# Optimum permittivity under a linear barrier trade-off: limits and scaling

## 1. Model and dimensionless groups

A uniform oxide layer of thickness $t$ and static relative permittivity $k$ lies between two identical electrodes. Its equivalent oxide thickness $t_{\rm eq}$ is the thickness of a reference dielectric with the same capacitance per area. With the reference permittivity $k_r$ set by convention to 3.9,

$$t=t_{\rm eq}\,\frac{k}{k_r}.$$

The barrier $\phi$ is an energy, measured from the Fermi level of the emitting electrode to the conduction-band edge of the oxide. Along a series of oxides it is taken to fall linearly,

$$\phi=\phi_0-ck,$$

where $\phi_0$ and $c$ are positive energies. Electrons tunnel elastically through a parabolic band of mass $m$, with no traps and no image force. Both $t_{\rm eq}$ and $m$ stay fixed as $k$ varies. Three further energies enter: $qV$, with $q$ the elementary charge and $V$ the voltage across the oxide; the thermal energy $k_BT$; and the kinetic energy $E_F$ at the Fermi level of the electrodes.

> **Predict.** Which length can be built from $\hbar$, $m$ and $\phi_0$? Which permittivity can be built from $\phi_0$ and $c$?

The length is $\ell=\hbar/\sqrt{2m\phi_0}$. The permittivity is $k_m=\phi_0/c$, at which the barrier vanishes. Measuring lengths in $\ell$ and energies in $\phi_0$ leaves five groups:

$$u=\frac{k}{k_m},\qquad A=\frac{2t_{\rm eq}k_m}{k_r\ell},\qquad v=\frac{qV}{\phi_0},\qquad \theta=\frac{\phi_0}{k_BT},\qquad \epsilon=\frac{E_F}{\phi_0}.$$

With the abbreviation $w=1-u$, the barrier is $\phi=\phi_0w$ and the thickness is $t=Au\ell/2$, for $0<u<1$. An optimum permittivity must therefore be $k_m$ times a function of $A$, $v$, $\theta$ and $\epsilon$.

## 2. The optimum and its two flanks

For an opaque barrier the WKB transmission, with its prefactor left out, is

$$P=e^{-S},\qquad S=\frac{2}{\hbar}\int\sqrt{2mU(z)}\,dz,$$

where $U(z)$ is the barrier height above the electron's energy at depth $z$, and the integral covers the region $U>0$. Begin with an electron at the Fermi level and $V\to0$. The barrier is then rectangular, and the attenuation exponent is

$$S=\frac{2t_{\rm eq}\sqrt{2m}}{\hbar k_r}\,k\sqrt{\phi}=A\,u\sqrt{1-u}.$$

> **Predict.** How does $S$ vanish at each end of the range of $u$? On which side of $u=1/2$ is its maximum?

For small $u$, $S=Au(1-u/2+\dots)$: the layer becomes thin, and the lowering of the barrier is the first correction. For small $w$, $S=A\sqrt w\,(1-w)$: the barrier closes, and the change of thickness is the correction. The logarithmic slope weighs the two effects:

$$\frac{d\ln S}{d\ln k}=1-\frac{ck}{2\phi}.$$

It falls monotonically and passes through zero at $ck=2\phi$, which is $u=2/3$. The single maximum is therefore

$$\boxed{k_*=\frac{2\phi_0}{3c},\qquad \phi_*=\frac{\phi_0}{3}}$$

with the height

$$S_*=\frac{2A}{3\sqrt3}=\frac{4t_{\rm eq}\sqrt{2m}\,\phi_0^{3/2}}{3\sqrt3\,\hbar k_rc}.$$

The position contains neither $m$ nor $t_{\rm eq}$, because both sit in the overall factor $A$. The height scales as $t_{\rm eq}m^{1/2}\phi_0^{3/2}/c$.

> **Predict.** Which costs more, overshooting $k_*$ or undershooting it by the same amount?

Put $k=k_*(1+\delta)$. Then $w=(1-2\delta)/3$, and

$$\frac{S}{S_*}=(1+\delta)\sqrt{1-2\delta}=1-\frac32\delta^2-\delta^3+\dots$$

The negative cubic term makes overshooting more costly. The transmission stays within a factor $e$ of its minimum as long as $S_*-S\le1$. Solving for the edges of this window by iteration, for $S_*\gg1$, gives

$$\delta_\pm=\pm\delta_0-\frac{\delta_0^2}{3}+\dots,\qquad \delta_0=\sqrt{\frac{2}{3S_*}}.$$

To leading order the window narrows as $t_{\rm eq}^{-1/2}$.

## 3. The slope: where the optimum lies in an alloy series

Represent the series $(\mathrm{HfO_2})_{1-x}(\mathrm{TiO_2})_x$ by a model in which both properties are linear in composition:

$$k=k_H+x\,\Delta k,\qquad \phi=\phi_H-x\,\Delta\phi,$$

with $\Delta k=k_T-k_H$ and $\Delta\phi=\phi_H-\phi_T$. Assume $k_H$ = 20 and $\phi_H$ = 1.5 eV at the hafnium end, $k_T$ = 80 and $\phi_T$ = 0.3 eV at the titanium end, and a tunnelling mass of 0.1 electron masses. The results that follow belong to this model.

Eliminating $x$ gives $c=\Delta\phi/\Delta k$ = 0.0200 eV and $\phi_0=\phi_H+ck_H$ = 1.90 eV. Hence $k_m$ = 95 and $\ell$ = 0.448 nm. At $t_{\rm eq}$ = 0.5 nm the thickness group is $A$ = 54.4.

| Point | $x$ | $k$ | $\phi$ (eV) | $t$ (nm) | $S$ |
|---|---|---|---|---|---|
| Hafnium end | 0 | 20 | 1.5 | 2.56 | 10.2 |
| Optimum | 0.722 | 63.3 | 0.633 | 8.12 | 20.9 |
| Titanium end | 1 | 80 | 0.3 | 10.3 | 18.2 |

Moving from the hafnium end to the optimum lowers $e^{-S}$ by a factor of 4.7 × 10⁴. The factor-$e$ window runs from $k$ = 51.4 to $k$ = 74.0.

> **Predict.** Hold $k_H$, $\phi_H$ and $k_T$ fixed and vary $c$. Which composition is best for a very small slope, and which for a very large one?

Inserting $\phi_0=\phi_H+ck_H$ into the optimum gives

$$k_*=\frac23k_H+\frac{2\phi_H}{3c}.$$

This lies between $k_H$ and $k_T$ when

$$c_1<c<c_2,\qquad c_1=\frac{2\phi_H}{3k_T-2k_H},\qquad c_2=\frac{2\phi_H}{k_H}.$$

The model's crossovers are $c_1$ = 0.0150 eV and $c_2$ = 0.150 eV.

For $c<c_1$ the exponent rises along the whole series and the titanium end is best. There $S\propto k_T\sqrt{\phi_H}\,[1-c\,\Delta k/(2\phi_H)+\dots]$ for small $c$. For $c>c_2$ the hafnium end is best among the compositions with a positive barrier, and the first addition of titanium lowers the exponent:

$$\frac{S(x)}{S(0)}=1+\frac{(c_2-c)\,\Delta k}{2\phi_H}\,x+\dots$$

Between the crossovers the optimum composition is

$$x_*=\frac{k_*-k_H}{\Delta k}=\frac{2\phi_H}{3\Delta\phi}-\frac{k_H}{3\Delta k}.$$

At fixed end barriers and large permittivity contrast, $x_*$ approaches the first term, 0.833, with a correction proportional to $1/\Delta k$. As a second choice for $k_T$, take the static dielectric constant of rutile parallel to its crystallographic c axis, 170 (compiled value, Crystal data cards), and keep the assumed barriers. Then $k_*$ moves from 63.3 to 138, while $x_*$ moves from 0.722 to 0.789. The remaining sections use the first choice of $k_T$.

## 4. Thickness: large and small $A$

To restore the prefactor, give the electrodes the same mass $m$ and keep $V\to0$. Matching the wavefunction and its derivative at both faces gives the rectangular-barrier transmission

$$\frac1P=1+B\sinh^2\frac S2,\qquad B=\frac{(E_F+\phi)^2}{4E_F\phi}=\frac{(\epsilon+w)^2}{4\epsilon w}.$$

> **Predict.** The prefactor depends on $k$ through $\phi$. With what power of $S_*$ does it shift the optimum?

For $S\gg1$ at fixed $B$, $-\ln P=S+\ln(B/4)+O(e^{-S})$. At $u=2/3$,

$$\frac{d^2S}{du^2}=-\frac{3\sqrt3}{2}A,\qquad \frac{d\ln B}{du}=3r,\qquad r=\frac{E_F-\phi_*}{E_F+\phi_*}.$$

The maximum of $-\ln P$ therefore moves by $2r/(\sqrt3A)$ in $u$, or in relative terms by

$$\delta=\frac{2r}{3S_*}+O(S_*^{-2}).$$

Since $-1<r<1$, the leading shift is smaller in magnitude than $2/(3S_*)$ for any $E_F$. With an assumed $E_F$ of 5 eV it is 2.47 percent. Maximising the full $-\ln P$ numerically gives 2.57 percent.

For small $A$, expanding the hyperbolic sine gives

$$\frac1P-1=\frac{A^2}{16\epsilon}\,u^2(\epsilon+1-u)^2\left(1+\frac{S^2}{12}+\dots\right).$$

The square root of the barrier has dropped out of the leading term. That term peaks at $u=(1+\epsilon)/2$ if $\epsilon<1$, and otherwise rises over the whole range of $u$.

The thick form of $\sinh^2(S/2)$ is $\tfrac14e^S(1-2e^{-S}+\dots)$. Define the crossover as the point where the two relative corrections have equal size, $S^2/12=2e^{-S}$. This gives $S$ = 1.90, which the model's $S_*$ reaches at $t_{\rm eq}$ = 0.045 nm. The example of Section 3 lies on the thick side.

## 5. Voltage: small and large $v$

Return to the WKB exponent and tilt the barrier: $U(z)=\phi-qVz/t$, with $V>0$. At fixed $V$ and $t_{\rm eq}$, all members of the series carry the same charge per area. For $v<w$ the barrier is a trapezoid, which is direct tunnelling. For $v>w$ it is a triangle, which is Fowler–Nordheim tunnelling. Integration gives

$$S=\frac{2Au}{3v}\times\begin{cases}w^{3/2}-(w-v)^{3/2},&v\le w,\\ w^{3/2},&v\ge w.\end{cases}$$

For $v\ll w$ this reduces to $S=Au\sqrt w\,[1-v/(4w)+\dots]$.

> **Predict.** Does the voltage push the optimum towards higher or lower $k$? Does the drift continue without limit?

The fractional loss $v/(4w)$ is greater for lower barriers, so the optimum moves to lower $k$. To follow it, differentiate $S$ and divide out a positive factor, which contains $\sqrt w-\sqrt{w-v}$ for the trapezoid and $\sqrt w$ for the triangle. The derivative $\partial S/\partial u$ then has the sign of

$$g=\begin{cases}2w-v+\sqrt{w(w-v)}-\tfrac32(1-w),&v\le w,\\ w-\tfrac32(1-w),&v\ge w.\end{cases}$$

The two branches join at $w=v$ and both increase with $w$, so there is a single maximum. On the trapezoidal branch, isolating the square root in $g=0$ and squaring gives

$$45w^2-(42+24v)\,w+(3+2v)^2=0.$$

The smaller root satisfies the unsquared equation, and so

$$u_{\rm opt}=\frac{8-4v+2\sqrt{1-v-v^2}}{15}=\frac23-\frac v3-\frac{v^2}{12}+\dots$$

On the triangular branch, $g=0$ gives $w=3/5$. The optimum passes from one branch to the other at $v=3/5$, and for $v\ge3/5$ it stays at

$$k_{\rm opt}=\frac{2\phi_0}{5c},\qquad \phi_{\rm opt}=\frac{3\phi_0}{5}.$$

Beyond this crossover the peak exponent falls as $1/v$, and the result holds under the premise that it remains large. The last row of the table is the model's crossover.

The permittivity $k$ runs in the figure up to $k_m$ = 95, where the barrier closes; the alloy series covers the part from 20 to 80. The curves show $S$ for $V\to0$ and for the three voltages of the table, at $t_{\rm eq}$ = 0.5 nm and with the $\phi_0$, $c$ and $m$ of Section 3. As the voltage rises to the crossover, the maximum drops from 20.9 to 11.2 and moves from $k_*$ = 63.3 to $2\phi_0/(5c)$ = 38.

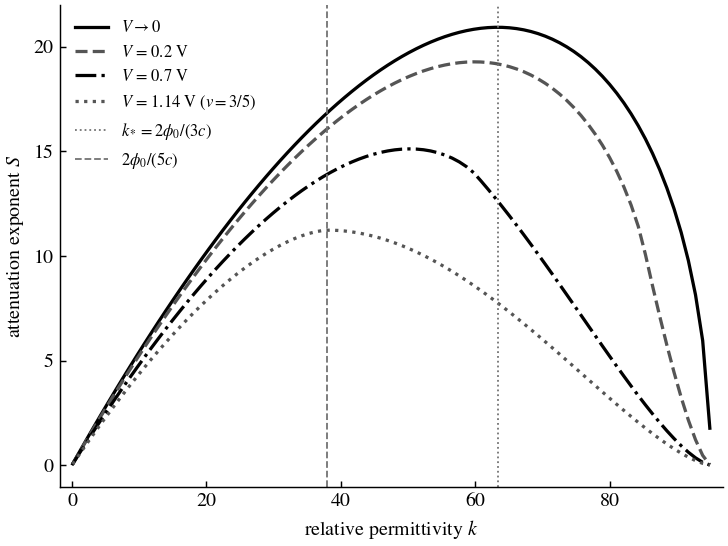

| $V$ (V) | $v$ | $k_{\rm opt}$ | $k_{\rm opt}$ to order $v^2$ | $x_{\rm opt}$ | $S$ |
|---|---|---|---|---|---|
| 0.2 | 0.105 | 59.9 | 59.9 | 0.665 | 19.3 |
| 0.7 | 0.368 | 50.3 | 50.6 | 0.504 | 15.1 |
| 1.14 | 0.600 | 38 | 41.5 | 0.300 | 11.2 |

## 6. Temperature: the route over the barrier

Take $V\to0$ and $\theta\gg1$, and compare exponents without prefactors. An electron at energy $E$ above the Fermi level carries the Boltzmann weight $e^{-E/k_BT}$. For $0\le E\le\phi$ its total exponent is

$$G(E)=\frac{E}{k_BT}+S\sqrt{1-\frac E\phi},$$

where $S=Au\sqrt w$ as in Section 2. Above the barrier, $G=E/k_BT$ keeps rising. Define the effective exponent $S_{\rm eff}$ as the smallest value of $G$.

> **Predict.** Does the minimum of $G$ lie at the Fermi level, at the barrier top, or in between?

The second derivative, $-S(1-E/\phi)^{-3/2}/(4\phi^2)$, is negative, so the minimum lies at an end of the interval:

$$S_{\rm eff}=\min\left(S,\frac{\phi}{k_BT}\right)=\theta\,\min\left(\lambda u\sqrt{1-u},\;1-u\right),\qquad \lambda=\frac A\theta.$$

Thickness and temperature thus fix the optimum through the single group $\lambda\propto t_{\rm eq}T$. The two exponents are equal where $\lambda^2u^2=1-u$, that is, at

$$u_\times=\frac{2}{1+\sqrt{1+4\lambda^2}}.$$

Below $u_\times$ tunnelling sets $S_{\rm eff}$. Above it the thermal exponent does, and that exponent decreases with $u$. Hence $u_{\rm opt}=\min(2/3,\,u_\times)$, with the crossover at $\lambda=\sqrt3/2$.

For small $\lambda$, $u_\times=1-\lambda^2+\dots$, so the thermal route is confined to nearly closed barriers and the optimum stays at $k_*$. For large $\lambda$,

$$u_{\rm opt}=\frac1\lambda-\frac{1}{2\lambda^2}+\dots,\qquad S_{\rm eff}=\theta\left(1-\frac1\lambda+\dots\right).$$

The leading term, $k_{\rm opt}\approx\hbar k_r\sqrt{\phi_0}/(2\sqrt{2m}\,t_{\rm eq}k_BT)$, does not contain $c$. In the alloy series this decline ends when $k_{\rm opt}$ reaches $k_H$.

At 300 K the model has $\theta$ = 73.5 and the following optima.

| $t_{\rm eq}$ (nm) | $\lambda$ | $k_{\rm opt}$ | $x_{\rm opt}$ | $S_{\rm eff}$ |
|---|---|---|---|---|
| 0.5 | 0.740 | 63.3 | 0.722 | 20.9 |
| 1 | 1.48 | 46.1 | 0.434 | 37.9 |
| 2 | 2.96 | 27.1 | 0.119 | 52.5 |

The first row lies on the tunnelling side, and the other two lie beyond the crossover. At this temperature the crossover thickness is 0.585 nm. At the thickness of the first row, the crossover temperature is $\phi_*/(k_BS_*)$ = 351 K.

Under the premises of Section 1, with each correction taken separately, $k_*=2\phi_0/(3c)$ is therefore the optimum when $S_*\gg1$, $v\ll1$ and $\lambda\le\sqrt3/2$. It lies inside the alloy series when $c_1<c<c_2$.